# Which interface crystallises the CoFeB film: MgO or a late Ta cap?

A CoFeB film of thickness $d$ lies between MgO and a cap. The height $z$ is measured from the MgO interface ($z=0$) to the cap interface ($z=d$), and the time $t$ from the start of an anneal at constant temperature. The model rests on these premises:

- The film is amorphous at $t=0$ and crystallises by two sharp, planar fronts.
- The MgO front starts at time $a_M$ and moves up with constant speed $v_M>0$. The cap front starts at $a_C$ and moves down with constant speed $v_C>0$.
- A front starts at its interface if the film there is still amorphous. It stops where it meets crystallised material.
- Crystallised material keeps the orientation of the front that made it. The thickness stays fixed, and the anneal lasts until the whole film is crystalline.

"Templated by MgO" means crystallised by the MgO front. The share $f$ is the templated thickness divided by $d$. The cap delay is $\Delta=a_C-a_M$, so $\Delta>0$ means a late cap.

## Problem 1: Who arrives first?

Find the time at which each front, if it were alone, would reach height $z$. Show that the part templated by MgO is a single layer next to the MgO.

**Solution.** The MgO front travels a distance $z$ and the cap front a distance $d-z$:

$$t_M(z)=a_M+\frac{z}{v_M},\qquad t_C(z)=a_C+\frac{d-z}{v_C}.$$

Their difference is

$$D(z)=t_M(z)-t_C(z)=\frac{z}{v_M}-\frac{d-z}{v_C}-\Delta .$$

Its slope, $1/v_M+1/v_C$, is positive. If $D(z)<0$ at some height, then $D<0$ at every lower height too. The MgO front therefore finds amorphous material all the way up to that height and crystallises it. In the same way, if $D(z)>0$, the cap front finds amorphous material all the way down to $z$. The film thus splits into at most two layers, with the MgO-templated one at the bottom.

## Problem 2: Where and when do the fronts meet?

Assume that the fronts meet inside the film. Find the height $h$ and the time $t_*$ of the meeting.

**Solution.** At the meeting point both arrival times agree, so $D(h)=0$. Multiplying by $v_Mv_C$ gives

$$v_C h-v_M(d-h)-v_Mv_C\Delta=0 .$$

Collecting the terms in $h$ gives

$$\boxed{h=\frac{v_M\,[\,d+v_C(a_C-a_M)\,]}{v_M+v_C}}$$

The time follows from $t_*=a_M+h/v_M$:

$$t_*=\frac{d+v_Ma_M+v_Ca_C}{v_M+v_C}.$$

## Problem 3: When does the formula apply?

Translate $0<h<d$ into a condition on the delay, and find the share outside that range.

**Solution.** Since $v_M$ and $v_M+v_C$ are positive, $h>0$ requires $d+v_C\Delta>0$, or $\Delta>-d/v_C$. For the upper limit, subtract $h$ from $d$:

$$d-h=\frac{v_C\,(d-v_M\Delta)}{v_M+v_C}.$$

This is positive when $\Delta<d/v_M$. The fronts therefore meet inside the film for

$$-\frac{d}{v_C}<\Delta<\frac{d}{v_M}.$$

If $\Delta\ge d/v_M$, then $D(d)\le 0$. The MgO front has crossed the film by the time the cap is ready, and $f=1$. If $\Delta\le-d/v_C$, then $D(0)\ge0$. The cap front has crossed the film by the time the MgO front is ready, and $f=0$. Between these limits $f=h/d$.

## Problem 4: What does a late cap change?

Take $\Delta\ge0$. Write the share in terms of its value without delay, and find the delay needed for a target share.

**Solution.** Without delay the share is set by the speeds:

$$f_0=\frac{v_M}{v_M+v_C}.$$

Let $T=d/v_M$ be the time the MgO front needs to cross the whole film. Dividing the boxed result by $d$ and using $v_C/(v_M+v_C)=1-f_0$ gives, for $0\le\Delta<T$,

$$f=f_0+(1-f_0)\frac{\Delta}{T}.$$

With the limit from Problem 3, this becomes for every $\Delta\ge0$

$$f=f_0+(1-f_0)\min\!\left(\frac{\Delta}{T},1\right).$$

A target share $f_t$ with $f_0\le f_t\le1$ is reached at the delay

$$\Delta_t=T\,\frac{f_t-f_0}{1-f_0}.$$

The height can be read in the same way. During the delay the MgO front covers $d_c=v_M\Delta$ alone. If $d>d_c$, the two fronts then divide the remaining thickness in the ratio of their speeds:

$$h=d_c+f_0\,(d-d_c).$$

If $d\le d_c$, the whole film is templated by MgO.

## Problem 5: What if the delay is random?

Consider an ensemble of films with equal $d$, $v_M$, $v_C$ and $a_M$. Each film has one planar cap front, whose delay is drawn from the exponential density $e^{-\Delta/\tau}/\tau$ for $\Delta\ge0$, with mean $\tau$. Find the mean share and compare it with the share at the mean delay.

**Solution.** The average needed is that of $\min(\Delta,T)$. Delays below $T$ contribute their own value, and longer ones contribute $T$:

$$\langle\min(\Delta,T)\rangle=\int_0^T\frac{\Delta}{\tau}e^{-\Delta/\tau}\,d\Delta+T e^{-T/\tau}.$$

Integration by parts turns the first term into $-Te^{-T/\tau}+\tau(1-e^{-T/\tau})$. The terms in $T$ cancel, which leaves

$$\langle f\rangle=f_0+(1-f_0)\frac{\tau}{T}\left(1-e^{-T/\tau}\right).$$

For $x=T/\tau>0$, the quantity $1-e^{-x}$ is smaller than both $1$ and $x$. Hence $\tau(1-e^{-T/\tau})$ is smaller than both $\tau$ and $T$. The mean share therefore lies below the share at the mean delay: films with $\Delta>T$ gain nothing from the part of the delay beyond $T$.

The fraction of films templated entirely by MgO is the probability of $\Delta\ge T$, which is $e^{-T/\tau}$.

## Problem 6: CoFeB under amorphous Ta

A CoFeB film of thickness 1.6 nm is capped by amorphous Ta. The following model parameters are assumed:

| Interface | Start time (s), assumed | Front speed (nm/s), assumed |
|---|---|---|
| MgO | $a_M=$ 10 | $v_M=$ 0.02 |
| Ta cap | $a_C=$ 40 | $v_C=$ 0.03 |

1. Find the share templated by MgO.
2. Find the delay for a target share of 0.9.
3. Find the mean share if the delay is exponentially distributed with the same mean.

**Solution.** The Ta cap enters through $a_C$ and $v_C$, so the results below belong to the model with these assumed values.

**Part 1.** The delay is $\Delta=$ 30 s, and the MgO front needs $T=$ 80 s to cross the film. Since $0<\Delta<T$, the fronts meet inside the film. The boxed formula gives

$h=$ 1 nm and $f=h/d=$ 0.625.

The meeting takes place at $t_*=$ 60 s. The reading from Problem 4 gives the same height: the MgO front first covers $d_c=$ 0.600 nm alone, then gains 0.400 nm while both fronts move. The cap front crystallises the remaining 0.600 nm.

With equal start times the share would be $f_0=$ 0.400. In this model the cap front is the faster one, yet its late start gives MgO more than half of the film.

**Part 2.** The target share requires $\Delta_t=$ 66.7 s. The cases compare as follows:

| Case | Delay (s) | Height $h$ (nm) | Share $f$ |
|---|---|---|---|
| Equal start times | 0 | 0.640 | 0.400 |
| Assumed Ta cap | 30 | 1 | 0.625 |
| Target share | 66.7 | 1.44 | 0.9 |
| MgO front crosses the film | 80 | 1.6 | 1 |

**Part 3.** With $\tau=$ 30 s the mean share is $\langle f\rangle=$ 0.609, below the value 0.625 for the fixed delay, as Problem 5 requires. A fraction 0.0695 of the films is templated entirely by MgO.

The share for a fixed delay rises in a straight line until it reaches 1 at $\Delta=T$, whereas the mean share for exponentially distributed delays bends over gradually and stays below it. The two are plotted against $\Delta$ and the mean delay $\tau$, respectively, with $d=$ 1.6 nm, $v_M=$ 0.02 nm/s and $v_C=$ 0.03 nm/s held fixed.

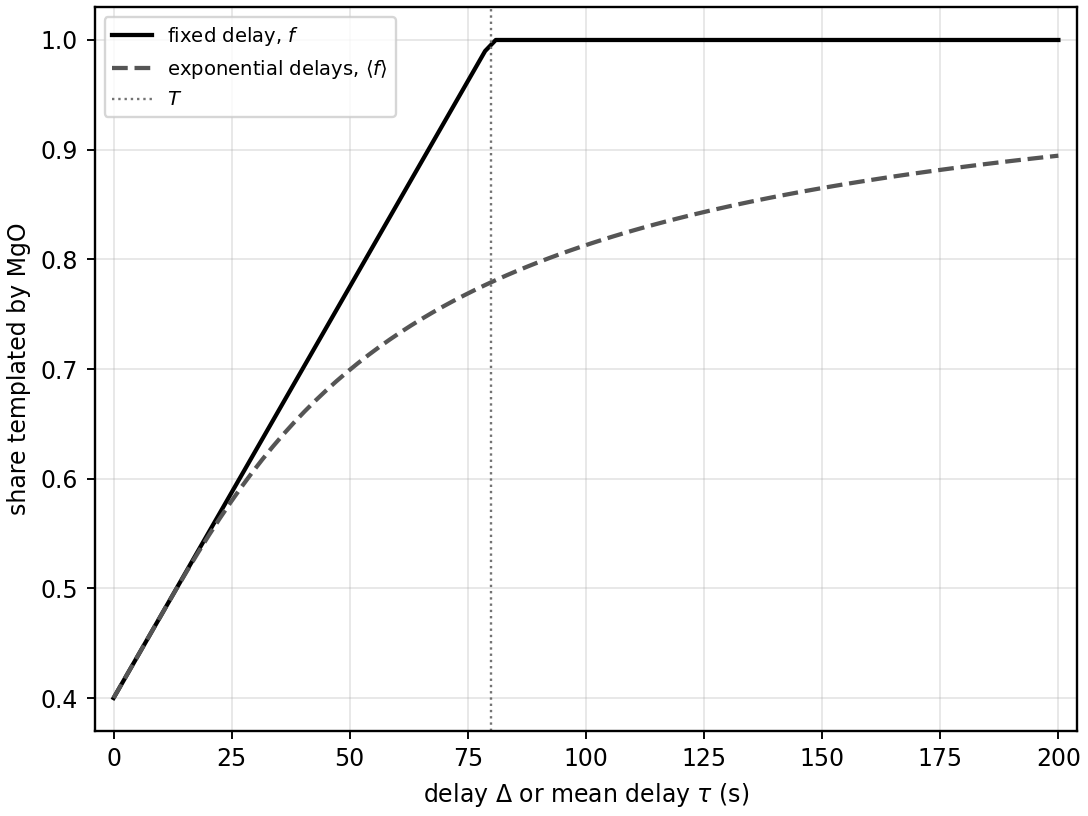

